QUESTION

A closed rigid cylinder of volume V holds liquid carbon dioxide under its own vapour at 10 °C, with a trace of methane in both phases. Gas is drawn from the vapour space, the temperature is held constant, and the phases stay in equilibrium.

Conventions. n is the number of moles of liquid and v the number of moles of vapour. The molar densities of liquid and vapour are ρₗ and ρᵥ, and r = ρᵥ/ρₗ, with 0 < r < 1. The methane mole fraction is x in the liquid and y in the vapour, with y = K x and K > 0 constant. The index 0 marks the start of withdrawal, where both phases are present. Methane is so dilute that it is left out of n, v and the densities; all results are those of this dilute limit.

Show by two different methods that, as long as liquid remains and Kr ≠ 1,

  x/x₀ = [M(n)/M(n₀)]^((K − 1)/(1 − Kr)),  M(n) = (1 − Kr) n + K ρᵥV,

and that x/x₀ tends to a finite, non-zero value as the liquid runs out. Treat Kr = 1 as well. State what each method assumes, and evaluate the result for a model cylinder.

PART (a): STOCK OF THE CYLINDER [3 marks]

The liquid occupies the volume n/ρₗ. The vapour fills the rest:

  v = ρᵥ(V − n/ρₗ) = ρᵥV − r n.  (1)

The vapour space therefore grows as the liquid is used up. The total stock of carbon dioxide is

  n + v = (1 − r) n + ρᵥV.  (2)

Let G be the number of moles drawn since the start. Conservation of carbon dioxide gives

  G = (1 − r)(n₀ − n),  dG = −(1 − r) dn.  (3)

For each mole drawn, 1/(1 − r) moles of liquid evaporate. One mole replaces what left, and the other r/(1 − r) moles fill the space which the shrinking liquid has vacated.

The methane in the cylinder amounts to

  A = x n + y v = x (n + K v).

With (1), the bracket becomes

  n + K v = n + K ρᵥV − Kr n = (1 − Kr) n + K ρᵥV = M(n).  (4)

Hence A = x M. The quantity M is the amount of liquid that would hold all the methane at the mole fraction x. Since n and v are non-negative and never both zero, and K > 0, the form n + K v shows that M > 0 throughout, whatever the sign of 1 − Kr.

PART (b): FIRST DERIVATION, A DIFFERENTIAL BALANCE [5 marks]

Step 1. Balance. During a small withdrawal dG, the cylinder loses methane at the vapour mole fraction:

  dA = −y dG = −K x dG.

Equation (3) turns this into

  d(xM) = K(1 − r) x dn.  (5)

Both sides are negative during withdrawal, because dn < 0.

Step 2. Product rule. From (4), dM = (1 − Kr) dn. The left side of (5) is therefore

  d(xM) = M dx + (1 − Kr) x dn.

Moving the second term to the right gives

  M dx = [K(1 − r) − (1 − Kr)] x dn.

In the bracket, K − Kr − 1 + Kr = K − 1. The density ratio cancels there and survives only inside M:

  dx/x = (K − 1) dn/M(n).  (6)

Step 3. Integration for Kr ≠ 1. Since dn = dM/(1 − Kr),

  dx/x = [(K − 1)/(1 − Kr)] dM/M.

M is positive, so both sides can be integrated from the start to the present state:

  ln(x/x₀) = [(K − 1)/(1 − Kr)] ln[M(n)/M(n₀)].

Exponentiation gives the required result:

  x/x₀ = [M(n)/M(n₀)]^((K − 1)/(1 − Kr)).  (7)

Step 4. The case Kr = 1. Here M does not depend on n, and M = K ρᵥV = ρₗV. Equation (6) integrates to

  x/x₀ = exp[−(K − 1)(n₀ − n)/(ρₗV)].  (8)

Step 5. End of the liquid. At n = 0 the vapour fills the whole cylinder and M(0) = K ρᵥV > 0. For Kr ≠ 1,

  x(n → 0)/x₀ = [K ρᵥV/M(n₀)]^((K − 1)/(1 − Kr)).  (9)

The base is positive and finite, and so is the exponent. The limit is therefore finite and non-zero. For Kr = 1, equation (8) gives a finite, non-zero limit too.

Step 6. Direction of the change. By (6), the sign of dx/dn is the sign of K − 1. As n falls, x falls for K > 1 and rises for K < 1. A volatile impurity leaves the liquid ahead of the carbon dioxide; one with K < 1 is enriched in the liquid.

PART (c): SECOND DERIVATION, SURVIVAL OF ONE METHANE MOLECULE [7 marks]

This route sets up no differential equation. It follows one methane molecule through a sequence of finite draws and then lets the draws become small.

Step 1. The draws. Divide the withdrawal G into m equal draws of δ = G/m moles. During a draw, no liquid evaporates. After the draw, liquid evaporates until the vapour has its saturated density again, and the methane redistributes between the phases. Let nⱼ, vⱼ and Mⱼ = nⱼ + K vⱼ be the values before draw number j + 1, with j = 0, 1, …, m − 1. Take m large enough that δ < v₀. Since v grows as n falls, δ < vⱼ then holds for every draw.

Step 2. Chance of being in the vapour. At equilibrium, the methane amounts in vapour and liquid stand in the ratio K vⱼ : nⱼ. A given methane molecule is therefore in the vapour with probability

  K vⱼ/(nⱼ + K vⱼ) = K vⱼ/Mⱼ.

Step 3. Chance of surviving a draw. The draw takes the fraction δ/vⱼ of a well-mixed vapour. The molecule leaves with probability (K vⱼ/Mⱼ)(δ/vⱼ) = Kδ/Mⱼ. The vapour amount cancels, and the molecule stays with probability

  1 − Kδ/Mⱼ.

This is positive, because Mⱼ ≥ K vⱼ > Kδ.

Step 4. Change of M between draws. By (2), the loss of δ moles lowers n by δ/(1 − r). By (4), M then changes by −aδ, where

  a = (1 − Kr)/(1 − r).

Hence Mⱼ = M₀ − j a δ, an arithmetic sequence. Its end value is M₀ − m a δ = M(n).

Step 5. Survival of all draws. Redistribution after each draw makes the successive chances multiply:

  S = ∏ (1 − Kδ/Mⱼ), j = 0 to m − 1.  (10)

Step 6. The product for Kr < 1. Here a > 0. Put z = M₀/(aδ) and b = K/a. Then Mⱼ = aδ(z − j), and each factor is (z − b − j)/(z − j). The recursion Γ(t + 1) = t Γ(t) sums up the numerators and denominators:

  S = [Γ(z − b + 1)/Γ(z + 1)] · [Γ(z − m + 1)/Γ(z − m − b + 1)].  (11)

Now let m grow without bound at fixed G. Then δ → 0, and both z = M₀/(aδ) and z − m = M(n)/(aδ) grow without bound, since M(n) > 0. For fixed b, the ratio Γ(t + 1)/Γ(t − b + 1) divided by t^b tends to 1 as t → ∞. Applied to both brackets, this gives

  S → z^(−b) (z − m)^b = [M(n)/M₀]^b.  (12)

Step 7. The product for Kr > 1. Here a < 0. Put w = M₀/(|a|δ) and g = K/|a|. Then Mⱼ = |a|δ(w + j), and

  S = ∏ (w + j − g)/(w + j) = Γ(w + m − g) Γ(w)/[Γ(w − g) Γ(w + m)].

The same property of the gamma function gives S → [(w + m)/w]^(−g) = [M(n)/M₀]^(−g). Since −g = K/a = b, equation (12) holds again.

Step 8. From survival to mole fraction. Methane molecules are independent of each other in the dilute limit, so the mean methane stock is A = S A₀. With A = xM,

  x/x₀ = S M₀/M(n) = [M(n)/M₀]^(b − 1).

The exponent is

  b − 1 = K(1 − r)/(1 − Kr) − 1 = (K − Kr − 1 + Kr)/(1 − Kr) = (K − 1)/(1 − Kr).

This is result (7), with M₀ = M(n₀).

Step 9. The case Kr = 1. Now a = 0 and every factor in (10) equals 1 − KG/(mM₀). Their product tends to exp(−KG/M₀). Here M₀ = ρₗV, and K(1 − r) = K − 1, so KG = (K − 1)(n₀ − n). Since M is constant, x/x₀ = S, which is equation (8).

PART (d): WHAT EACH ROUTE ASSUMES [2 marks]

Both routes assume:
– a rigid cylinder that contains liquid and vapour, with withdrawal from the vapour alone;
– constant temperature, with ρₗ, ρᵥ and K constant while liquid remains;
– methane in the dilute limit, without effect on the densities or on the carbon dioxide balance;
– no methane on the walls and no source of methane inside the cylinder.

The first route assumes in addition:
– phase equilibrium at every instant of a continuous withdrawal;
– uniform composition within each phase;
– a mole fraction x that is a differentiable function of n.
It needs no statement about individual molecules.

The second route assumes in addition:
– methane molecules that move independently, each with the equilibrium chance of being in either phase;
– a well-mixed vapour, so that a draw takes each vapour molecule with equal chance;
– full redistribution between draws, which makes the survival chances multiply;
– the limit of many small draws, and a mean over the methane molecules.
Equilibrium is required before each draw, not during it. Continuous equilibrium enters through the limit.

PART (e): MODEL CYLINDER [3 marks]

Data. The cylinder has V = 0.01 m³ and starts with n₀ = 140 mol of liquid, in which x₀ = 10 µmol/mol. The model uses assumed densities ρₗ = 20000 mol/m³ and ρᵥ = 3000 mol/m³, and an assumed distribution ratio K = 4 for methane. The numbers below belong to this model.

Constants.
  r = ρᵥ/ρₗ = 0.150
  1 − Kr = 0.400
  exponent (K − 1)/(1 − Kr) = 7.50
  K ρᵥV = 120 mol
  M(n₀) = 176 mol

Course of the withdrawal, with y = K x in the delivered gas:

  n = n₀: x/x₀ = 1, y = 40 µmol/mol
  n = 3n₀/4: M = 162 mol, x/x₀ = 0.537, y = 21.5 µmol/mol
  n = n₀/2: M = 148 mol, x/x₀ = 0.273, y = 10.9 µmol/mol
  n = n₀/4: M = 134 mol, x/x₀ = 0.129, y = 5.18 µmol/mol
  n → 0: M = 120 mol, x/x₀ = 0.0566, y = 2.26 µmol/mol

The delivered gas is richest in methane at the start, and the liquid becomes purer as it is used.

Methane balance. The starting stock is x₀M(n₀) = 1760 µmol. When the last liquid evaporates, K ρᵥV x = 67.9 µmol remains in the vapour. The difference, 1690 µmol, has left with G = (1 − r)n₀ = 119 mol of gas. The mean methane fraction of that gas is 14.2 µmol/mol.

Finite draws. If the same G is taken in 100 equal draws, product (10) gives x/x₀ = 0.0539 at the end of the liquid. The limit of many small draws is 0.0566, as in the last line of the list.

After the liquid has gone. The cylinder then holds a single phase with N moles and the methane stock yN. Withdrawal gives d(yN) = y dN, hence N dy = 0. The methane fraction stays at 2.26 µmol/mol while the pressure falls.

Effect of the vapour space. Let r → 0 at fixed ρₗ, V and n > 0. Then ρᵥV = rρₗV → 0 and M(n) → n, so that (7) becomes

  x/x₀ = (n/n₀)^(K − 1).  (13)

As n → 0, this expression tends to zero for K > 1 and grows without bound for K < 1. The methane or other impurity held in the vapour removes both extremes, because it keeps M(0) above zero.

For a second model impurity with an assumed K = 0.2 in the same cylinder, M(n₀) = 142 mol and M(0) = 6 mol. Equation (9) gives a final enrichment of the liquid by the finite factor x/x₀ = 13.6, where (13) would diverge.

Both curves of (7) level off as the liquid runs out, while the lines of (13) keep their slope, one falling and the other rising. Plotted is x/x₀ against the remaining liquid n, on logarithmic axes, for K = 4 and K = 0.2. The start n₀ = 140 mol is the same for all curves, and those of (7) use the model cylinder with V = 0.01 m³, ρₗ = 20000 mol/m³ and ρᵥ = 3000 mol/m³.

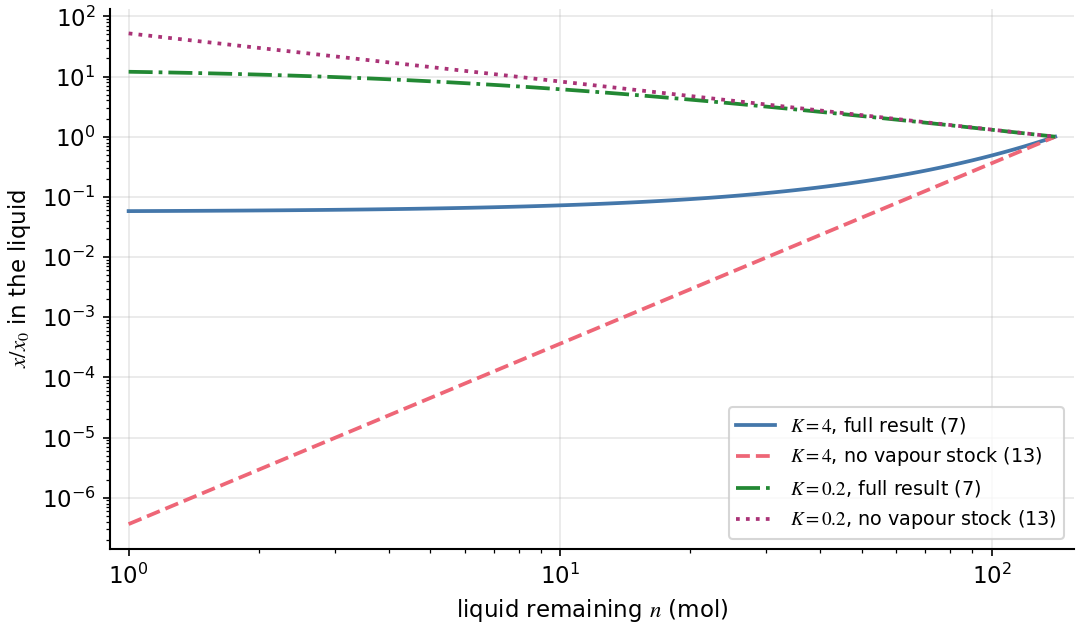

